# Testing for curvature-dependent etching at a ripple crest

A ripple $A\cos kx$, with $A=10$ nm and period $\lambda=2\pi/k=200$ nm, is etched isotropically. Its flattening could be purely geometric, at a constant normal rate $R$, or assisted by a rate $R(1+\ell\kappa)$, with curvature $\kappa$ positive on crests. Let $r$ be the depth removed from a flat surface and $\eta$ the height relative to that etched flat.

For small slopes, $\eta_r=\ell\eta_{xx}-\tfrac12\eta_x^2$. At a smooth crest or valley $\eta_x=0$, so

$$\eta_r=\ell\eta_{xx},\qquad (\eta_{xx})_r=-\eta_{xx}^2+\ell\eta_{xxxx}.$$

Inserting the initial cosine gives, to second order in $r$, the crest's fall $\Delta_+$ and the valley's rise $\Delta_-$:

$$\Delta_\pm=\ell Ak^2r\left[1+\tfrac12k^2r(\pm A-\ell)\right].$$

Recession sharpens the crest and broadens the valley, hence $\pm A$; smoothing weakens both curvatures, hence $-\ell$. For $\ell=0$ the crest keeps its height until $r=1/(Ak^2)=101$ nm, its initial radius of curvature, where it becomes a corner.

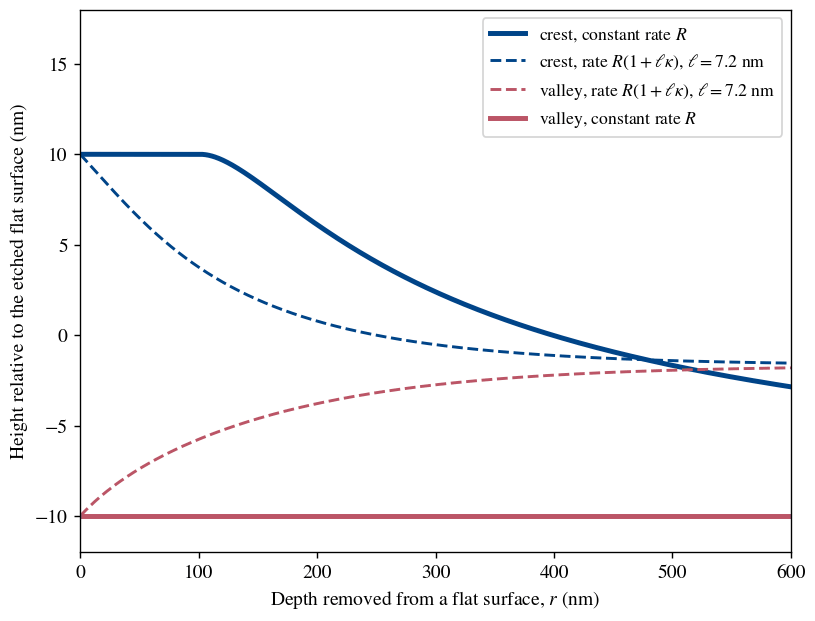

**Test.** The solid blue plateau ends where predicted. At $r=25$ nm the dashed curves, calculated in the same small-slope approximation with $\ell=7.2$ nm (an upper estimate for silicon in fluorine at 300 K), show a crest fall of about 1.8 nm and a valley rise of about 1.5 nm. The formula gives 1.8 and 1.4 nm.

**Measurement.** Etch the ripple beside a flat reference area and stop at several depths within the solid blue plateau. A level crest supports constant $R$; a falling one yields $\ell$ as the smaller root of the $\Delta_+$ equation, taken near $r=25$ nm. The sharpening term matters: without it, a small $\ell$ would come out about 15% too large. Shadowing of collisionless radicals would not imitate the fall: it starves the valley, whereas the crest top sees the same open sky as the reference.

A single late measurement needs more care. At the depth where the two blue curves cross, crest height cannot distinguish the models, but the valley heights still differ by about 8 nm.